# Neglecting remote bands: limits and scaling of the norm bounds

## 1. Statement

Take a finite Hermitian matrix

$$H=\begin{pmatrix}H_A & V\\ V^\dagger & H_B\end{pmatrix},\qquad H_0=\begin{pmatrix}H_A&0\\0&H_B\end{pmatrix},\qquad v=\|V\|,$$

where $\|V\|$ is the largest singular value. Neglecting the remote block $B$ means using $H_A$ alone.

**Energy.** Order the eigenvalues of $H$ and $H_0$ and pair them by rank. If an eigenvalue $a$ of $H_A$ lies a distance $\eta$ from the spectrum of $H_B$, its partner in $H$ differs from it by at most

$$\delta=\frac{2v^2}{\eta+\sqrt{\eta^2+4v^2}}.$$

**Subspace.** If the spectra of $H_A$ and $H_B$ lie on opposite sides of a gap $\eta>0$, the largest angle $\theta$ between the $A$ space and the corresponding spectral subspace of $H$ obeys

$$\tan2\theta\le\frac{2v}{\eta},\qquad 0\le\theta<\frac{\pi}{4}.$$

## 2. Why the bounds hold

**Energy.**

- Let $m$ eigenvalues of $H_0$ exceed $a$. Let $S$ be the space orthogonal to their eigenvectors.
- On $S$, the $A$ part of $H_0$ is at most $a$ and the $B$ part at most $a-\eta$.
- A unit vector in $S$ with block norms $\cos\varphi,\sin\varphi$ therefore has
$$\langle H\rangle\le a\cos^2\varphi+(a-\eta)\sin^2\varphi+2v\sin\varphi\cos\varphi\le a+\delta.$$
The last step takes the top eigenvalue of $\begin{pmatrix}a&v\\v&a-\eta\end{pmatrix}$.
- $S$ has codimension $m$, so the min-max theorem puts eigenvalue $m+1$ of $H$, counted from the top, at or below $a+\delta$. If $a$ is degenerate, its other partners are no higher.
- The same argument for $-H$ gives the lower bound.

**Subspace.**

- Let $H_A\ge\alpha$ and $H_B\le\alpha-\eta$; otherwise use $-H$. Replace $V$ by $sV$ and raise $s$ from 0 to 1.
- By min-max, the interval between $\alpha-\eta$ and $\alpha$ stays free of eigenvalues. The upper spectral subspace is then continuous in $s$.
- Write it as vectors $(x,Xx)$. Invariance requires $sV^\dagger+H_BX=XH_A+sXVX$.
- Let $t=\|X\|=\tan\theta$, with unit singular vectors $Xx=ty$, $X^\dagger y=tx$. Projecting on $y$ and $x$ and taking the real part gives
$$s(1-t^2)\,\mathrm{Re}\langle x|V|y\rangle=t\left(\langle x|H_A|x\rangle-\langle y|H_B|y\rangle\right)\ge t\eta.$$
- At $t=1$ this would read $0\ge\eta$. Since $t$ starts at 0, it stays below 1. At $s=1$, $\tan2\theta=2t/(1-t^2)\le2v/\eta$.

**Saturation.** The matrix $\begin{pmatrix}0&v\\v&-\eta\end{pmatrix}$ has upper eigenvalue $\delta$ and rotation $\tan2\theta=2v/\eta$. Both bounds are attained.

## 3. Dimensional analysis

The inputs are two energies, so one ratio $x=v/\eta$ remains:

$$\frac{\delta}{\eta}=f(x)=\frac{\sqrt{1+4x^2}-1}{2},\qquad \theta_{\max}=\tfrac12\arctan2x.$$

Equivalently, $\delta(\eta+\delta)=v^2$. Logarithmic differentiation gives the local exponents

$$\frac{\partial\ln\delta}{\partial\ln v}=1+p,\qquad\frac{\partial\ln\delta}{\partial\ln\eta}=-p,\qquad p=\frac{1}{\sqrt{1+4x^2}}=\cos2\theta_{\max}.$$

They sum to 1, as an energy built from two energies requires.

| Regime | $\delta$ | $\theta_{\max}$ |
|---|---|---|
| $v\ll\eta$ | $v^2/\eta-v^4/\eta^3$ | $x-\tfrac43x^3$ |
| $v\gg\eta$ | $v-\eta/2+\eta^2/(8v)$ | $\pi/4-1/(4x)$ |

The rows follow by expanding the square root and the arctangent. At fixed $v$, small $\eta$ is the second row: the energy bound tends to $v$, not to infinity.

**Crossovers.**

- Energy: the leading terms $v^2/\eta$ and $v$ meet at $x=1$, where $\delta/\eta=$ 0.618.
- Angle: $x$ and $\pi/4$ meet at $x=\pi/4$.
- Exponent: $1+p$ passes $3/2$ at $x=\sqrt3/2$.

**Second-order estimate.** From $\delta(\eta+\delta)=v^2$,

$$\frac{v^2/\eta-\delta}{\delta}=\frac{\delta}{\eta}.$$

The relative excess of $v^2/\eta$ over the bound is the bound itself in units of the gap.

The full energy bound runs below both of its leading terms, and on the logarithmic scale it is furthest below the lower of them where they cross, at $x=1$. The curves show $\delta$, $v^2/\eta$ and $v$, all in units of the gap $\eta$, against $x=v/\eta$.

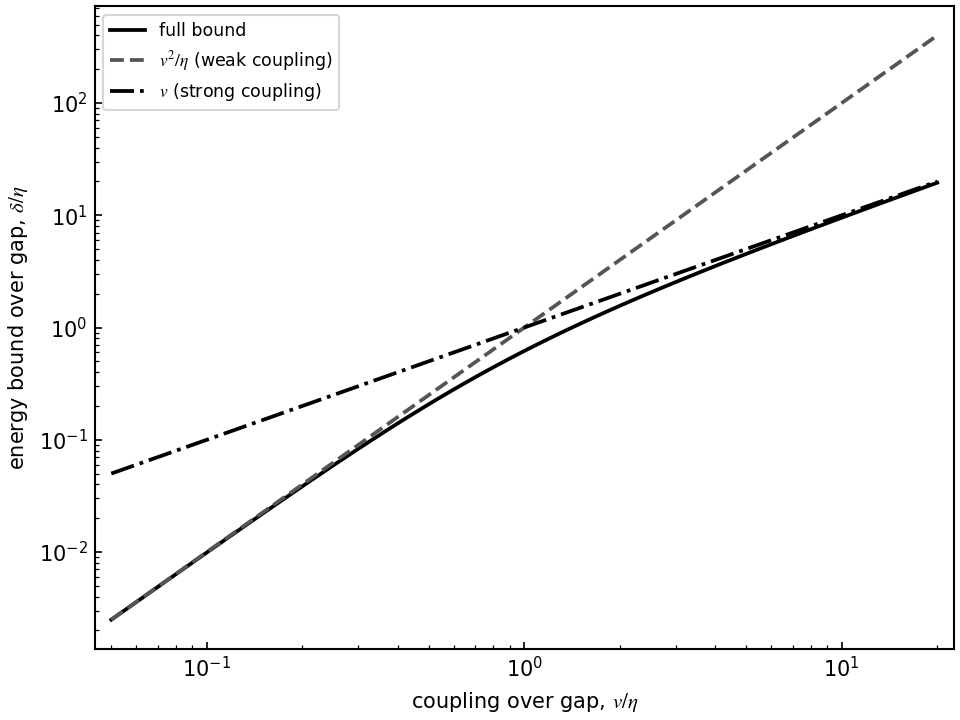

## 4. Bilayer graphene without bias

Model: Bernal stacking, in-plane coupling linear in the wave vector $k$ measured from the valley point, and one interlayer coupling $\gamma_1$ between the dimer sites $B1,A2$. Let $q=\hbar v_Fk$, and let $\phi$ be the direction of $\mathbf k$. With an interlayer bias $U\ge0$ and the order $(A1,B2\,|\,B1,A2)$,

$$H_A=\begin{pmatrix}U/2&0\\0&-U/2\end{pmatrix},\quad H_B=\begin{pmatrix}U/2&\gamma_1\\\gamma_1&-U/2\end{pmatrix},\quad V=\begin{pmatrix}qe^{-i\phi}&0\\0&qe^{i\phi}\end{pmatrix}.$$

Hence $v=q$. Phase factors on $A1$ and $B2$ remove $\phi$.

For $U=0$ the dimer levels $\pm\gamma_1$ lie on both sides of the low levels, so the angle bound does not apply to the full matrix. Even and odd combinations under $A1\leftrightarrow B2$, $B1\leftrightarrow A2$ split it into

$$\begin{pmatrix}0&q\\q&\gamma_1\end{pmatrix},\qquad\begin{pmatrix}0&q\\q&-\gamma_1\end{pmatrix}.$$

Each sector has opposite-sided spectra with $\eta=\gamma_1$ and saturates both bounds. The low bands are $E=\mp\delta$:

- $q\ll\gamma_1$: $|E|=q^2/\gamma_1-q^4/\gamma_1^3$, parabolic with mass $\gamma_1/(2v_F^2)$ at leading order.
- $q\gg\gamma_1$: $|E|=q-\gamma_1/2+\gamma_1^2/(8q)$, linear at leading order.

Assumed parameters: $\gamma_1=$ 0.4 eV and $v_F=$ 10⁶ m/s. The model mass is 0.0352 free-electron masses, and $q=\gamma_1$ falls at $k=$ 0.608 nm⁻¹.

| $k$ (nm⁻¹) | $q/\gamma_1$ | $\delta$ (meV) | $q^2/\gamma_1$ (meV) | $\theta$ (degrees) |
|---|---|---|---|---|
| 0.05 | 0.0823 | 2.69 | 2.71 | 4.67 |
| 0.3 | 0.494 | 81.1 | 97.5 | 22.3 |
| 2 | 3.29 | 1130 | 4330 | 40.7 |

Inverting the bound for a tolerated shift $\delta_*$ gives

$$k_*=\frac{\sqrt{\delta_*(\gamma_1+\delta_*)}}{\hbar v_F}.$$

For $\delta_*=$ 10 meV, dropping the dimer bands is allowed up to $k_*=$ 0.0973 nm⁻¹.

## 5. Bias as a third energy

The dimer levels become $\pm\sqrt{\gamma_1^2+U^2/4}$. Each low level is separated from the nearer one by

$$\eta=\sqrt{\gamma_1^2+\frac{U^2}{4}}-\frac U2=\frac{2\gamma_1^2}{U+\sqrt{U^2+4\gamma_1^2}}.$$

This is the function of Section 1 again, with $\gamma_1$ as coupling and $U$ as gap.

- $U\ll\gamma_1$: $\eta=\gamma_1-U/2+U^2/(8\gamma_1)$.
- $U\gg\gamma_1$: $\eta=\gamma_1^2/U-\gamma_1^4/U^3$.
- The leading terms meet at $U=\gamma_1$.

Expanding $\det(H-E)=0$ gives a quadratic in $E^2$, whose lower root is

$$E^2=\frac{\gamma_1^2}{2}+\frac{U^2}{4}+q^2-\sqrt{\frac{\gamma_1^4}{4}+q^2(\gamma_1^2+U^2)}.$$

For the upper low band and $q\to0$ at fixed $U>0$,

$$E-\frac U2=-\frac{U}{\gamma_1^2}q^2+O(q^4).$$

The bound is $q^2/\eta$ at this order, so the magnitude of the shift is a fraction $U\eta/\gamma_1^2$ of it. This fraction tends to $U/\gamma_1$ for $U\ll\gamma_1$ and to $1-\gamma_1^2/U^2$ for $U\gg\gamma_1$.

The limits do not commute. Setting $U=0$ first gives saturation; taking $q\to0$ first and then $U\to0$ gives a fraction that vanishes. Between them the shift changes sign: setting $E^2=U^2/4$ with $q>0$ yields $q=U$.

At an assumed bias $U=$ 0.1 eV and $k=$ 0.1 nm⁻¹, the gap is $\eta=$ 353 meV. The model shift is −1.48 meV, within the bound of 11.9 meV. The sign change lies at $k=$ 0.152 nm⁻¹.